# Long-wavelength structure factors and Darken stability of a binary melt

In a binary liquid, the atoms inside a fixed volume fluctuate in total number and in composition. The curvature of the Gibbs energy sets the composition part. The compressibility and the difference in partial volumes complete the total-number part. This tutorial derives the three Bhatia–Thornton structure factors at zero wavevector, connects them to Darken's stability, and evaluates them for a model Si–Ge melt.

## 1. Premises and conventions

The derivation uses these premises.

1. The liquid of species A and B is homogeneous, isotropic and in equilibrium. It is a single phase with positive isothermal compressibility and positive curvature of the Gibbs energy against composition.
2. The liquid is in the thermodynamic limit, so its Gibbs energy is extensive.
3. Pair correlations decay fast enough for their volume integrals to converge absolutely.
4. The volume $V$, the temperature $T$ and the chemical potentials $\mu_A,\mu_B$ are fixed, while atoms can enter and leave.

The symbols $N_A$ and $N_B$ denote mean numbers, and $\Delta N_i$ is the instantaneous deviation from the mean. Further,

$$N=N_A+N_B,\qquad x_i=\frac{N_i}{N},\qquad \rho=\frac{N}{V},\qquad v=\frac{V}{N}.$$

The independent composition variable is $x=x_A$. The Gibbs energy per atom is $g(x,T,P)$, and the molar Gibbs energy is $G=N_{\rm Av}g$, with $N_{\rm Av}$ the Avogadro constant. Primes denote derivatives with respect to $x$ at fixed $T$ and $P$. Chemical potentials are per atom until Section 6.

The partial volumes per atom and the compressibility are

$$v_i=\left(\frac{\partial V}{\partial N_i}\right)_{T,P,N_{j\ne i}},\qquad
\kappa_T=-\frac1V\left(\frac{\partial V}{\partial P}\right)_{T,N_A,N_B}.$$

Since $V$ is extensive, Euler's theorem gives $V=N_Av_A+N_Bv_B$, hence $v=x_Av_A+x_Bv_B$. The size parameter is

$$\delta=\frac{v_A-v_B}{v}.$$

Its sign depends on which species is called A.

## 2. From structure factors to number fluctuations

For each species, define the Fourier component of the density,

$$n_i(\mathbf q)=\sum_{l\in i}e^{-i\mathbf q\cdot\mathbf r_l}.$$

The Bhatia–Thornton variables are the total-number component and the composition component:

$$n(\mathbf q)=n_A(\mathbf q)+n_B(\mathbf q),\qquad
C(\mathbf q)=\frac{x_Bn_A(\mathbf q)-x_An_B(\mathbf q)}{N}.$$

For $\mathbf q\neq0$ the structure factors are

$$S_{NN}=\frac{\langle|n|^2\rangle}{N},\qquad
S_{cc}=N\langle|C|^2\rangle,\qquad
S_{Nc}=\mathrm{Re}\,\langle n^*C\rangle.$$

To find their limits, take a periodic cell of volume $V$. The density of pairs of distinct atoms is $\rho_i\rho_jg_{ij}(r)$, with $\rho_i=N_i/V$. Write $g_{ij}=1+h_{ij}$. An atom paired with itself contributes $N_i\delta_{ij}$, where $\delta_{ij}$ is the Kronecker symbol. For a nonzero wavevector allowed by the cell, the constant 1 in $g_{ij}$ integrates to zero, so

$$\langle n_i(\mathbf q)n_j(-\mathbf q)\rangle
=N_i\delta_{ij}+V\rho_i\rho_j\int h_{ij}(r)e^{-i\mathbf q\cdot\mathbf r}\,d^3r.$$

The covariance of the numbers in the open system follows from the same pair density. Here the constant 1 cancels against the product of the means:

$$\langle\Delta N_i\Delta N_j\rangle
=N_i\delta_{ij}+V\rho_i\rho_j\int h_{ij}(r)\,d^3r.$$

Take the thermodynamic limit first and then let $q\to0$. By premise 3 the first integral tends to the second. The limits are therefore number covariances:

$$S_{NN}(0)=\frac{\langle(\Delta N)^2\rangle}{N},\qquad
S_{cc}(0)=N\langle(\Delta c)^2\rangle,\qquad
S_{Nc}(0)=\langle\Delta N\,\Delta c\rangle,$$

with

$$\Delta N=\Delta N_A+\Delta N_B,\qquad
\Delta c=\frac{x_B\Delta N_A-x_A\Delta N_B}{N}.$$

The quantity $\Delta c$ is the first-order change of the fraction $N_A/(N_A+N_B)$, as differentiation of that fraction shows.

## 3. Fluctuations as a response to chemical potential

The grand partition function is

$$\Xi=\sum_{m_A,m_B}Q(m_A,m_B,V,T)\,
e^{(\mu_Am_A+\mu_Bm_B)/kT},$$

where $Q$ is the canonical partition function and $m_i$ are the possible atom numbers. One derivative gives the mean, $N_i=kT\,\partial\ln\Xi/\partial\mu_i$. A second derivative acts on both the weights and the normalisation, which gives

$$\langle\Delta N_i\Delta N_j\rangle
=kT\left(\frac{\partial N_i}{\partial\mu_j}\right)_{T,V,\mu_{i\ne j}},$$

where the other chemical potential is held fixed. To state this without ambiguity, let $\mathsf J$ be the matrix of derivatives of $(N_A,N_B)$ with respect to $(\mu_A,\mu_B)$ at fixed $T,V$. Its inverse is

$$K_{ij}=\left(\frac{\partial\mu_i}{\partial N_j}\right)_{T,V},$$

with the other atom number held fixed. The covariance matrix is thus

$$\mathsf C=kT\,\mathsf J=kT\,\mathsf K^{-1}.$$

No Gaussian form of the probability distribution has been assumed. The remaining task is to express $\mathsf K$ through quantities defined at constant pressure.

## 4. The stiffness matrix

### From constant volume to constant pressure

Treat $\mu_i$ as a function of $T$, $P$, $N_A$ and $N_B$. When $N_j$ changes at fixed volume, the pressure must change too:

$$0=dV=v_j\,dN_j-V\kappa_T\,dP
\quad\Longrightarrow\quad
\left(\frac{\partial P}{\partial N_j}\right)_{T,V}=\frac{v_j}{V\kappa_T}.$$

Equality of the mixed second derivatives of the total Gibbs energy gives $(\partial\mu_i/\partial P)_{T,N}=v_i$. The chain rule then yields

$$K_{ij}=M_{ij}+\frac{v_iv_j}{V\kappa_T},\qquad
M_{ij}=\left(\frac{\partial\mu_i}{\partial N_j}\right)_{T,P}.$$

### The composition part

The total Gibbs energy is $Ng(x)$. Using

$$\frac{\partial x}{\partial N_A}=\frac{x_B}{N},\qquad
\frac{\partial x}{\partial N_B}=-\frac{x_A}{N},$$

its first derivatives are

$$\mu_A=g+x_Bg',\qquad \mu_B=g-x_Ag'.$$

Differentiate with respect to $x$, remembering $x_B=1-x$. The terms in $g'$ cancel:

$$\frac{\partial\mu_A}{\partial x}=x_Bg'',\qquad
\frac{\partial\mu_B}{\partial x}=-x_Ag''.$$

A second use of the chain rule gives

$$\mathsf M=\frac{g''}{N}
\begin{pmatrix}x_B^2&-x_Ax_B\\-x_Ax_B&x_A^2\end{pmatrix}.$$

This matrix has zero determinant. At constant pressure, enlarging the system in proportion to its composition changes neither chemical potential. The volume term in $\mathsf K$ supplies the missing stiffness.

## 5. Separating the two independent fluctuations

The number deviations in terms of $\Delta N$ and $\Delta c$ are

$$\Delta N_A=x_A\Delta N+N\Delta c,\qquad
\Delta N_B=x_B\Delta N-N\Delta c.$$

Substitution into the definitions of $\Delta N$ and $\Delta c$ confirms both equations. The combination weighted by partial volume is therefore

$$v_A\Delta N_A+v_B\Delta N_B
=v\left(\Delta N+N\delta\,\Delta c\right).$$

Define

$$Y=\Delta N+N\delta\,\Delta c
=\frac{v_A\Delta N_A+v_B\Delta N_B}{v}.$$

Let $\boldsymbol\eta=(\Delta N_A,\Delta N_B)^{\mathsf T}$. The quadratic form of $\mathsf K$ is then a sum of two squares:

$$\boldsymbol\eta^{\mathsf T}\mathsf K\boldsymbol\eta
=Ng''(\Delta c)^2+\frac{Y^2}{N\rho\kappa_T}.$$

The second coefficient follows from $v^2/(V\kappa_T)=1/(N\rho\kappa_T)$.

To convert this into covariances, write $(\Delta c,Y)^{\mathsf T}=\mathsf L\boldsymbol\eta$. Then

$$\mathsf K=\mathsf L^{\mathsf T}\mathsf D\mathsf L,\qquad
\mathsf D=\mathrm{diag}\left(Ng'',\frac1{N\rho\kappa_T}\right).$$

The matrix $\mathsf L$ is invertible because its determinant is

$$\det\mathsf L=\frac{x_Bv_B+x_Av_A}{Nv}=\frac1N.$$

The covariance matrix of $(\Delta c,Y)$ is

$$\mathsf L\mathsf C\mathsf L^{\mathsf T}
=kT\,\mathsf L(\mathsf L^{\mathsf T}\mathsf D\mathsf L)^{-1}\mathsf L^{\mathsf T}
=kT\,\mathsf D^{-1}.$$

Hence

$$\langle(\Delta c)^2\rangle=\frac{kT}{Ng''},\qquad
\langle Y^2\rangle=N\rho kT\kappa_T,\qquad
\langle Y\Delta c\rangle=0.$$

Now insert $\Delta N=Y-N\delta\Delta c$. The mixed moment is

$$\langle\Delta N\Delta c\rangle=-N\delta\langle(\Delta c)^2\rangle,$$

and the number variance is

$$\langle(\Delta N)^2\rangle=\langle Y^2\rangle+N^2\delta^2\langle(\Delta c)^2\rangle.$$

With $R=N_{\rm Av}k$, the long-wavelength limits become

$$\boxed{S_{cc}(0)=\frac{RT}{G''}},\qquad
\boxed{S_{Nc}(0)=-\delta S_{cc}(0)},$$

$$\boxed{S_{NN}(0)=\rho kT\kappa_T+\delta^2S_{cc}(0)}.$$

The signs have a direct reading. If A has the smaller partial volume, $\delta<0$ and $S_{Nc}(0)>0$: an excess of A is correlated with an excess of atoms in the fixed volume. If the partial volumes are equal, number and composition fluctuations are uncorrelated.

### A check with unequal sizes

Consider a model fluid in which each atom of species $i$ excludes a volume $b_i$. Up to terms linear in the atom numbers, its Helmholtz energy is

$$F=kT\sum_iN_i\left[\ln\frac{N_i}{V-b_AN_A-b_BN_B}-1\right].$$

The pressure is $P=NkT/(V-b_AN_A-b_BN_B)$. Solving for $V$ gives $v_i=kT/P+b_i$. With $\phi=\rho(x_Ab_A+x_Bb_B)<1$, it follows that

$$\delta=\rho(b_A-b_B),\qquad \rho kT\kappa_T=(1-\phi)^2.$$

At fixed pressure, the composition-dependent part of $\mu_i$ is $kT\ln x_i$, so $S_{cc}(0)=x_Ax_B$. The boxed results give

$$S_{Nc}(0)=-\rho(b_A-b_B)x_Ax_B,$$

$$S_{NN}(0)=(1-\phi)^2+\rho^2(b_A-b_B)^2x_Ax_B.$$

Direct inversion of the matrix of second derivatives of $F$ at constant volume gives the same expressions. Ideal mixing at constant pressure therefore does not remove the size contribution to the number fluctuations.

## 6. Activity coefficients and Darken stability

From here on, chemical potentials are molar. The reference state of each component is its pure liquid at the same $T$ and $P$:

$$\mu_i=\mu_i^\circ+RT\ln(\gamma_ix_i).$$

Section 4 gave $\partial\mu_A/\partial x_A=x_BG''$. Differentiating the activity expression gives the same quantity as

$$x_BG''=\frac{RT}{x_A}
\left(1+\frac{d\ln\gamma_A}{d\ln x_A}\right).$$

Solving for $G''$ and inserting it into $S_{cc}(0)$,

$$\boxed{S_{cc}(0)=\frac{x_Ax_B}
{1+\dfrac{d\ln\gamma_A}{d\ln x_A}}}.$$

The derivative is at constant $T$ and $P$. For B, $\partial\mu_B/\partial x_B=x_AG''$, which gives the same thermodynamic factor with A replaced by B.

Darken's stability is the curvature $G''$. Split the Gibbs energy into reference, ideal and excess parts:

$$G=x_A\mu_A^\circ+x_B\mu_B^\circ
+RT(x_A\ln x_A+x_B\ln x_B)+G^{E}.$$

The reference part is linear in $x$ and has no curvature. The ideal part has curvature

$$RT\left(\frac1{x_A}+\frac1{x_B}\right)=\frac{RT}{x_Ax_B}.$$

What remains is the excess stability:

$$\boxed{\frac{d^2G^E}{dx^2}
=RT\left[\frac1{S_{cc}(0)}-\frac1{x_Ax_B}\right]}.$$

For a stable liquid, a negative excess stability means $S_{cc}(0)>x_Ax_B$, so composition fluctuations exceed those of an ideal solution. A positive value means that they are smaller.

### Recovering the activity coefficient

The relation can be integrated when $S_{cc}(0)$ is known from composition $x$ to pure A. Since $RT\ln\gamma_A=G^E+x_B\,dG^E/dx$, differentiation gives

$$RT\frac{d\ln\gamma_A}{dx}=x_B\frac{d^2G^E}{dx^2}.$$

The reference state sets $\ln\gamma_A=0$ at $x=1$. Therefore

$$\ln\gamma_A(x)=-\int_x^1(1-y)
\left[\frac1{S_{cc}(0;y)}-\frac1{y(1-y)}\right]dy,$$

provided that the integral converges. The minus sign comes from integrating back from pure A.

## 7. The regular solution and its stability limit

A regular solution has $G^E=\Omega x(1-x)$, with $\Omega$ independent of composition. Two derivatives give

$$\boxed{\frac{d^2G^E}{dx^2}=-2\Omega}.$$

Adding the ideal curvature,

$$G''=\frac{RT}{x_Ax_B}-2\Omega,\qquad
S_{cc}(0)=\frac{x_Ax_B}{1-2\Omega x_Ax_B/(RT)}.$$

Let $\Omega$ be positive and also independent of temperature. At fixed composition, the curvature vanishes at the spinodal temperature

$$T_s(x)=\frac{2\Omega x_Ax_B}{R}.$$

For $T>T_s$ the fluctuation result takes the compact form

$$S_{cc}(0)=x_Ax_B\frac{T}{T-T_s}.$$

Thus $S_{cc}(0)$ grows without bound as $T$ approaches $T_s$ from above along a path on which the liquid remains homogeneous. If $\kappa_T$ and a nonzero $\delta$ stay finite, $S_{NN}(0)$ grows without bound too, through its size term. Because $x_Ax_B=1/4-(x-1/2)^2$, the spinodal temperature is highest at $x=1/2$, where it equals $\Omega/(2R)$. Above that temperature the model Gibbs energy is convex at every composition, so the model liquid has no miscibility gap.

## 8. Numerical illustration: a model Si–Ge melt

Let A be Si and B be Ge. The chosen conditions are $T$ = 1700 K and $x_A$ = 0.4, and the mixture is taken to be a single liquid phase. It is modelled as a regular solution with these assumed parameters:

| Assumed parameter | Value |
|---|---|
| Interaction parameter $\Omega$ | 6 kJ/mol |
| Partial molar volume of Si, $V_A$ | 11 cm³/mol |
| Partial molar volume of Ge, $V_B$ | 13 cm³/mol |
| Compressibility $\kappa_T$ | 2.5 × 10⁻¹¹ Pa⁻¹ |

The interaction parameter is independent of temperature and composition. The results below belong to this model melt.

**Step 1: stability.** The ideal curvature is $RT/(x_Ax_B)$ = 58.9 kJ/mol. The excess stability is $-2\Omega$ = −12.0 kJ/mol. Their sum is $G''$ = 46.9 kJ/mol, which is positive.

**Step 2: composition fluctuations.** Dividing $RT$ by this curvature gives $S_{cc}(0)$ = 0.301. The ideal value is $x_Ax_B$ = 0.240, so the positive interaction parameter raises the composition variance by 25.6 percent.

The plot below shows $S_{cc}(0)$ against composition at $T$ = 1700 K for the model melt, for ideal mixing and for two other values of $\Omega$. A positive $\Omega$ lifts the curve above the ideal one and a negative $\Omega$ lowers it, with the largest differences at $x_A=1/2$. All the curves fall to zero at the pure components.

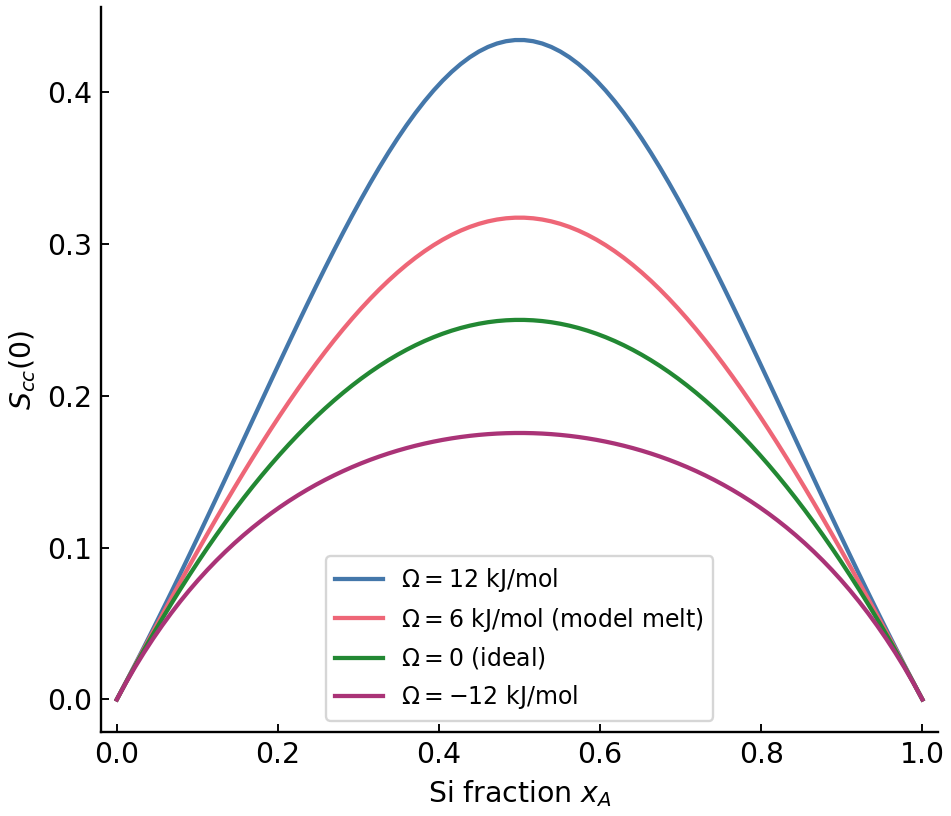

**Step 3: size effect.** The molar volume is $V_m=x_AV_A+x_BV_B$ = 12.2 cm³/mol. Molar volumes may replace atomic volumes in $\delta$, because the Avogadro constant cancels. The result is $\delta$ = −0.164, and $S_{Nc}(0)=-\delta S_{cc}(0)$ = 0.0494. The positive sign means that Si-rich fluctuations are correlated with an excess of atoms.

**Step 4: number fluctuations.** Since $\rho=N_{\rm Av}/V_m$, the compressibility term is

$$\rho kT\kappa_T=\frac{RT\kappa_T}{V_m}.$$

Its value is 0.0290. The size term $\delta^2S_{cc}(0)$ is 0.00810. Together they give $S_{NN}(0)$ = 0.0371, of which the size term supplies 21.9 percent.

**Step 5: distance from instability.** At this composition the model's spinodal temperature is 346 K. Its maximum over all compositions is 361 K. The chosen temperature lies above both, so the model liquid is stable against demixing.

**Step 6: a nanoscale volume.** Consider an open cube of edge 10 nm inside the melt, and assume that correlations are short enough for surface contributions to its fluctuations to be neglected. The cube contains on average

$$N=\frac{N_{\rm Av}\ell^3}{V_m}$$

atoms, where $\ell$ is the edge; this gives 4.94 × 10⁴ atoms. The root-mean-square composition deviation is

$$\sqrt{\langle(\Delta c)^2\rangle}=\sqrt{\frac{S_{cc}(0)}{N}},$$

or 0.247 atomic percent. For ideal mixing in the same volume with the same mean number of atoms, it would be 0.221 atomic percent.